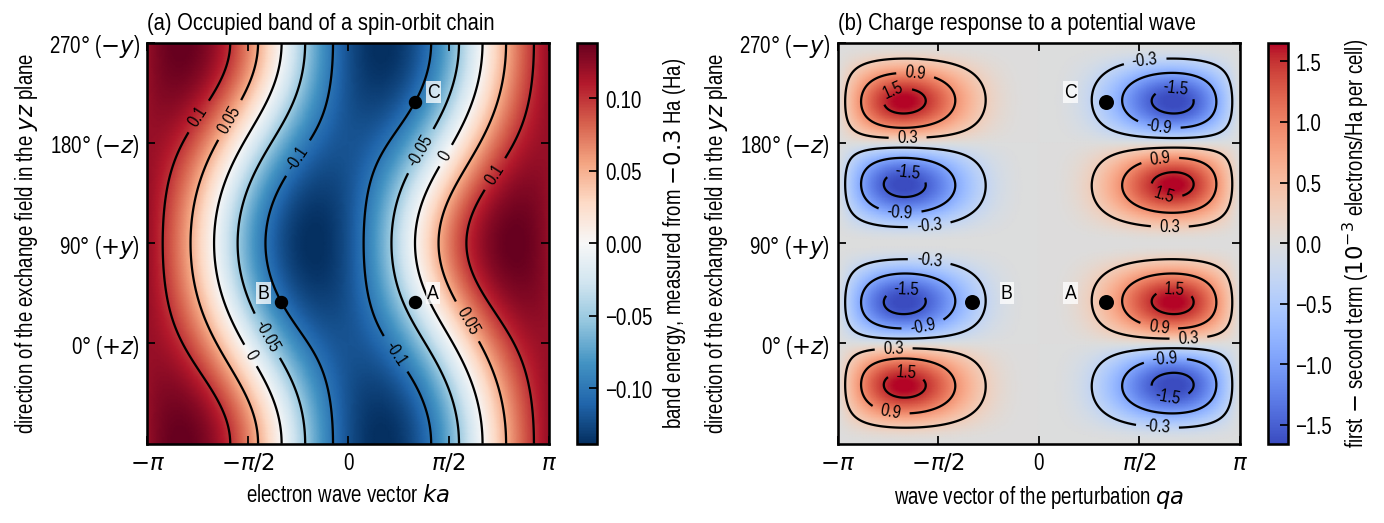

**Farid:** Panel (b) gives me four field directions where half the work disappears. The charge response has two terms: virtual transitions from $k$ to $k+q$, and from $k$ to $k-q$. Their difference is grey all along $\pm z$ and all along $\pm y$. So a symmetry pairs the terms there, and I can copy the second from the first.

**Leilani:** I count two such directions, $\pm z$. Along $\pm y$ the grey means something else.

**Farid:** It's the same grey.

**Leilani:** Then let's use panel (a) to find out what a pairing would require. This is a model chain with one orbital per site and the lower band filled. Its spin-orbit term, $-\lambda\sin(ka)\,\sigma_y$, contains only one spin component. Compare A and B.

**Farid:** Same field, opposite $k$. B sits on a contour; A is higher, between two others. The band is uneven in $k$.

**Leilani:** Now C.

**Farid:** It has A's wave vector with the field reversed, and it's on the same contour as B. That's time reversal: changing the sign of $k$ does what reversing the field does.

**Leilani:** That carries over to the response. The second term at A is the first term at B, which is also the first term at C. You can obtain it without going to $-q$: keep $q$ and reverse the field. Check the colours of the three points in (b).

**Farid:** A is on the red side, B and C on the blue. At B and C the two terms have exchanged roles, so the difference changes sign.

**Leilani:** Now your claim. A crystal symmetry that pairs the two terms at a fixed field must take $k$ to $-k$, so it must make the band even. Follow the $+y$ row across panel (a).

**Farid:** The darkest blue is well to the left of $k=0$. On the $+z$ row the contours are placed evenly about zero. So along $y$ there's no pairing. I concede the count, but why is (b) grey there?

**Leilani:** Because both terms are zero. With the field along $y$, every state has its spin along $y$, and the exchange field is strong enough that the whole lower band has the same spin. The upper band has the opposite one. A scalar potential can't flip a spin, so it can't connect the bands.

**Farid:** So along $z$ we have two equal terms, and along $y$ two absent ones. Panel (b) shows only their difference. Does it keep any trace of that distinction?

**Leilani:** Stay at positive $q$ and move up through the $+z$ line, then through the $+y$ line.

**Farid:** The colour changes sign at $+z$. At $+y$ it fades and comes back the same.

**Leilani:** Both follow from symmetry. Call the field angle $\theta$. A spin rotation by $\pi$ about $y$ reverses the field's $z$ component and leaves the charge response alone, so the difference is even in $B_z$. Combine that rotation with the full reversal that took A to C, and only $B_y$ changes sign. The terms swap, so the difference is odd in $B_y$.

**Farid:** And the spin selection rule removes it at $B_z=0$. Being even, it starts there as $B_z^2$. The simplest angular form is then

$$\sin\theta\,\cos^2\theta .$$

Its maximum is at $\tan\theta=1/\sqrt2$, about $35^\circ$. So the lobes shouldn't be centred halfway between $z$ and $y$.

**Leilani:** Look at the innermost loop around A's lobe, then at how closely the outermost contour approaches each grey line.

**Farid:** The loop is where it should be, to the accuracy I can read. The outer contour runs close to the $z$ line and leaves a much wider grey strip around $y$: a linear zero and a quadratic one. Still, if both terms vanish along $y$, copying one from the other does no harm.

**Leilani:** For this charge response, no. But send in an exchange-field wave along $z$ instead of a potential wave. It flips the spin, and every transition opens with matrix element one. For a field along $+y$, averaging the inverse transition energies over $k$ gives the magnitude of each term in the $z$ magnetization:

$$\frac{1}{\sqrt{4b^2-c_\mp^2}},\qquad c_\mp=2\lambda\cos\frac{qa}{2}\mp4t\sin\frac{qa}{2},$$

with the upper sign for the first term. The exchange field is $b=0.3$ Ha, the spin-orbit strength $\lambda=0.07$ Ha and the hopping $t=0.06$ Ha.

**Farid:** At $qa=\pi/2$, $c_-=-0.0707$ and $c_+=0.2687$ Ha. That gives 1.68 and 1.86 per Ha per cell, an 11% mismatch.

**Leilani:** Those are bare responses, as in (b), without the potential that the induced density would add. Now compare their difference with the colour scale of (b).

**Farid:** It's about a hundred times the strongest colour there, and it occurs on a line where the charge shows nothing. So if I test my copying rule on the charge alone, $+y$ is where it passes perfectly and tells me least.